# Second-order energy from Goldstone diagrams: four electrons on a rectangle of quantum dots

**Problem.** Four gate-defined quantum dots in a silicon layer sit at the corners of a rectangle. The model has one real orbital per dot, orthogonal to the others, and four electrons. Its Hamiltonian has the Pariser–Parr–Pople form: hopping between neighbours and density–density repulsion,

$$
\hat H=-\sum_{\sigma}\sum_{p<q}t_{pq}\,(c^\dagger_{p\sigma}c_{q\sigma}+\text{h.c.})+U\sum_p n_{p\uparrow}n_{p\downarrow}+\sum_{p<q}\Gamma_{pq}\,n_pn_q .
$$

The dots are $A=(0,0)$, $B=(1,0)$, $C=(0,1)$, $D=(1,1)$.

| pairs | hopping $t_{pq}$ | repulsion $\Gamma_{pq}$ |
|---|---|---|
| $AB$, $CD$ (horizontal) | $t$ | $V$ |
| $AC$, $BD$ (vertical) | $s$ | $W$ |
| $AD$, $BC$ (diagonal) | $0$ | $X$ |

Take $t>s>0$ and $V\ge 0$. The assumed parameters are $t=$ 0.5 meV, $s=$ 0.2 meV, $U=$ 2.0 meV, $V=$ 1.0 meV, $W=$ 0.8 meV and $X=$ 0.6 meV.

(a) Derive the second-order energy from the Goldstone diagrams. (b) Show that two occupied and two virtual spatial orbitals are the minimum for which the direct and exchange integrals can differ. (c) Find the Hartree–Fock orbitals and the integrals. (d) Evaluate the energy in closed form. (e) Compare it with the full problem.

**Conventions.** $i,j$ are occupied and $a,b$ virtual orbitals. $\langle ij|ab\rangle$ has electron 1 in $i,a$ and electron 2 in $j,b$; $\langle ij\|ab\rangle=\langle ij|ab\rangle-\langle ij|ba\rangle$; for real spatial orbitals $(ia|jb)$ is the repulsion between the densities $ia$ and $jb$.

## (a) The diagrams

Split $\hat H=\hat H_0+\hat H_1$, where $\hat H_0$ is the sum of Fock operators with canonical orbital energies $\varepsilon$, and the reference $\Phi$ is a nondegenerate closed-shell Hartree–Fock determinant. By Brillouin's theorem $\hat H_1$ does not couple $\Phi$ to single excitations. Since $\hat H_1$ contains at most two-body terms, the intermediate states are double excitations.

Between the two interactions, two particles $a,b$ and two holes $i,j$ propagate. The integral over the time difference gives

$$
-\int_0^\infty e^{-(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)\tau}\,d\tau=\frac1{D_{ij}^{ab}},\qquad D_{ij}^{ab}=\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b<0 .
$$

The sign of a diagram is $(-1)^{h+l}$, with $h$ hole lines and $l$ closed loops. Both diagrams are unchanged when the left and right ends of both interaction lines are swapped, so each has a factor $\tfrac12$.

- **Direct:** $h=2$, $l=2$, sign $+$.
- **Exchange:** $h=2$, $l=1$, sign $-$.

Hence, over spin orbitals,

$$
E_2=\frac12\sum_{ijab}\frac{\langle ij|ab\rangle\big(\langle ab|ij\rangle-\langle ab|ji\rangle\big)}{D_{ij}^{ab}} .
$$

Exchanging the labels $a$ and $b$ leaves $D$ unchanged and reverses the sign of the bracket. The mean of the original and the relabelled sum is therefore

$$
\boxed{E_2=\frac14\sum_{ijab}\frac{|\langle ij\|ab\rangle|^2}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}}
$$

**Spin sum.** In the direct term the spins of $i,a$ agree and those of $j,b$ agree: four assignments. In the exchange term all four spins agree: two assignments. With the factor $\tfrac12$ these give weights 2 and 1. For real spatial orbitals,

$$
\boxed{E_2=\sum_{ijab}\frac{(ia|jb)\,[\,2(ia|jb)-(ib|ja)\,]}{\varepsilon_i+\varepsilon_j-\varepsilon_a-\varepsilon_b}}
$$

## (b) The smallest case

With one occupied spatial orbital, $i=j$ and $(ia|ib)=(ib|ia)$. With one virtual spatial orbital, $a=b$ and again the two integrals coincide. The bracket then reduces to $(ia|jb)$. A difference between the integrals needs $i\ne j$ and $a\ne b$, hence at least two occupied and two virtual orbitals. Four electrons on four dots meet this minimum.

## (c) Orbitals, energies and integrals

The two reflections of the rectangle give four different symmetry labels, one for each orbital. Symmetry therefore fixes the orbitals. In the order $A,B,C,D$:

$$
\begin{aligned}
\varphi_1&=\tfrac12(1,1,1,1), & \varphi_2&=\tfrac12(1,1,-1,-1),\\
\varphi_3&=\tfrac12(1,-1,1,-1), & \varphi_4&=\tfrac12(1,-1,-1,1).
\end{aligned}
$$

Occupy $\varphi_1$ and $\varphi_2$ doubly. The density matrix $P=2(\varphi_1\varphi_1^T+\varphi_2\varphi_2^T)$ has the value 1 on each dot and each horizontal pair, and 0 on vertical and diagonal pairs. Exchange adds $-\tfrac12P_{pq}\Gamma_{pq}$ to the off-diagonal Fock elements, so the horizontal element becomes $-(t+V/2)$ and the vertical one stays $-s$. With $f=U/2+V+W+X$ and $G=2t+V$,

$$
\begin{aligned}
\varepsilon_1&=f-\tfrac G2-s, & \varepsilon_2&=f-\tfrac G2+s,\\
\varepsilon_3&=f+\tfrac G2-s, & \varepsilon_4&=f+\tfrac G2+s .
\end{aligned}
$$

Since $G-2s\ge 2(t-s)>0$, the occupied orbitals lie below the virtual ones.

A product of two orbitals is half of another orbital, for example $\varphi_1\varphi_3=\tfrac12\varphi_3$ and $\varphi_2\varphi_4=\tfrac12\varphi_3$ dot by dot. These orbitals are eigenvectors of the repulsion matrix, whose diagonal is $U$. It follows that

$$
\begin{aligned}
(13|13)=(24|24)=(13|24)&=K_A=\tfrac14(U-V+W-X),\\
(14|14)=(23|23)=(14|23)&=K_B=\tfrac14(U-V-W+X),
\end{aligned}
$$

while integrals that mix the two groups, such as $(13|14)$, vanish by orthogonality.

## (d) Closed form

Eight ordered terms survive the selection rule.

| $ij\to ab$ | $(ia\mid jb)$ | $(ib\mid ja)$ | $-D_{ij}^{ab}$ |
|---|---|---|---|
| $11\to33$, $22\to44$ | $K_A$ | $K_A$ | $2G$ |
| $11\to44$ | $K_B$ | $K_B$ | $2G+4s$ |
| $22\to33$ | $K_B$ | $K_B$ | $2G-4s$ |
| $12\to34$, $21\to43$ | $K_A$ | $K_B$ | $2G$ |
| $12\to43$, $21\to34$ | $K_B$ | $K_A$ | $2G$ |

The second and third rows combine through

$$
\frac1{2G+4s}+\frac1{2G-4s}=\frac{G}{G^2-4s^2}.
$$

The two diagrams are

$$
\begin{aligned}
E_{\rm dir}&=-\frac{4K_A^2+2K_B^2}{G}-\frac{2K_B^2\,G}{G^2-4s^2},\\
E_{\rm ex}&=+\frac{K_A^2+2K_AK_B}{G}+\frac{K_B^2\,G}{G^2-4s^2},
\end{aligned}
$$

and their sum is

$$
\boxed{E_2=-\frac{3K_A^2+2K_B^2-2K_AK_B}{G}-\frac{K_B^2\,G}{G^2-4s^2}}
$$

The cross term $-2K_AK_B$ in the numerator comes from the last two rows, where the direct and exchange integrals differ.

**Numbers for the model.**

| quantity | value in meV |
|---|---|
| $K_A$ | 0.300 |
| $K_B$ | 0.200 |
| $G$ | 2 |
| $E_{\rm dir}$ | −0.26167 |
| $E_{\rm ex}$ | 0.12583 |
| $E_2$ | −0.13583 |

## (e) Comparison with the full problem

**Decoupled pairs.** Set $s=W=X=0$. Then $K_A=K_B=(U-V)/4$ and the boxed result becomes

$$
E_2=-\frac{(U-V)^2}{4(2t+V)} .
$$

The rectangle is now two independent horizontal pairs with two electrons each. In one pair, reflection symmetry leaves the doubly occupied bonding and antibonding states to mix. For $\hat H(\lambda)=\hat H_0+\lambda\hat H_1$ their matrix, measured from the energy of the first state, is

$$
\begin{pmatrix}0&\lambda K\\ \lambda K&2(G-\lambda V)\end{pmatrix},\qquad K=\frac{U-V}2 .
$$

Its lower eigenvalue is

$$
G-\lambda V-\sqrt{(G-\lambda V)^2+\lambda^2K^2}=-\frac{K^2}{2G}\lambda^2+O(\lambda^3).
$$

Twice the coefficient of $\lambda^2$ is $-(U-V)^2/[4(2t+V)]$, in agreement with the diagrams.

**Coupled rectangle.** Two spin-up and two spin-down electrons on four dots span 36 determinants. Diagonalise $\hat H(\lambda)$ in this space and let $E(\lambda)$ be its lowest eigenvalue. Near $\lambda=0$, $E(\lambda)=E_0+\lambda E_1+\lambda^2E_2+\dots$, so

$$
Q(\lambda)=\frac{E(\lambda)+E(-\lambda)-2E(0)}{2\lambda^2}=E_2+\lambda^2E_4+O(\lambda^4),
$$

and $[4Q(\lambda/2)-Q(\lambda)]/3$ is free of the $\lambda^2$ error. With $\lambda=$ 0.02 this gives −0.13583 meV, against −0.13583 meV from the closed form.

This comparison also fixes the exchange sign: reversing it would give $E_{\rm dir}-E_{\rm ex}=$ −0.38750 meV, and omitting exchange would give −0.26167 meV. Neither agrees with the diagonalisation.

**Full interaction.** The Hartree–Fock energy is

$$
E_{\rm HF}=E_0+E_1=-4t+U+V+2W+2X,
$$

which equals 3.800 meV. At $\lambda=1$ the lowest eigenvalue is 3.5539 meV. The correlation energy is their difference, −0.2461 meV, and the ratio of $E_2$ to it is 0.552. The remainder, −0.110 meV, is the part of the model's correlation energy outside second order.

The second-order term $\lambda^2E_2$ is compared with the full energy beyond first order, $E(\lambda)-E_0-\lambda E_1$, as the interaction is switched on from $\lambda=0$ to $\lambda=1$, with $t=$ 0.5 meV, $s=$ 0.2 meV, $U=$ 2.0 meV, $V=$ 1.0 meV, $W=$ 0.8 meV and $X=$ 0.6 meV held fixed. The curves merge at small $\lambda$, while at $\lambda=1$ the full result lies lower, at −0.2461 meV against −0.1358 meV.

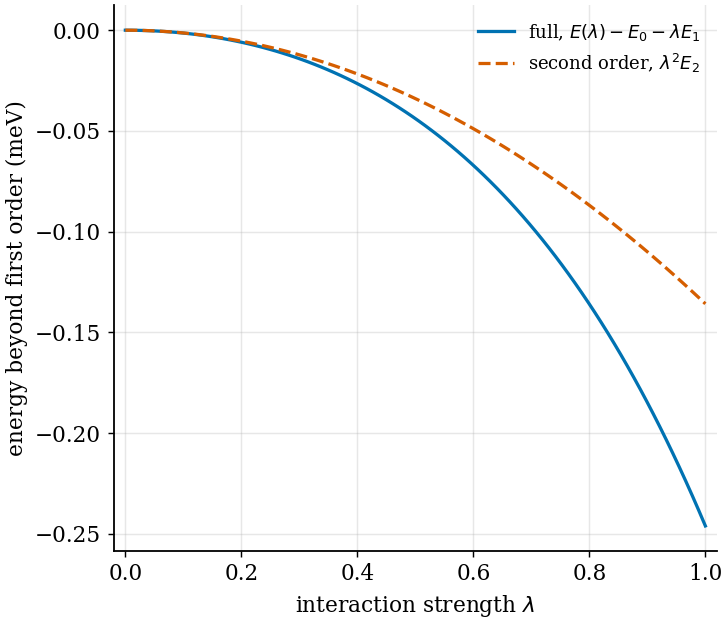

**Answer.** The direct diagram enters with $+$, the exchange diagram with $-$, and both have negative energy denominators. For a nondegenerate closed-shell Hartree–Fock reference with real canonical orbitals, their sum is the spatial-orbital formula of part (a). On the rectangle it gives the closed form of part (d), which the second-order coefficient of the full diagonalisation reproduces.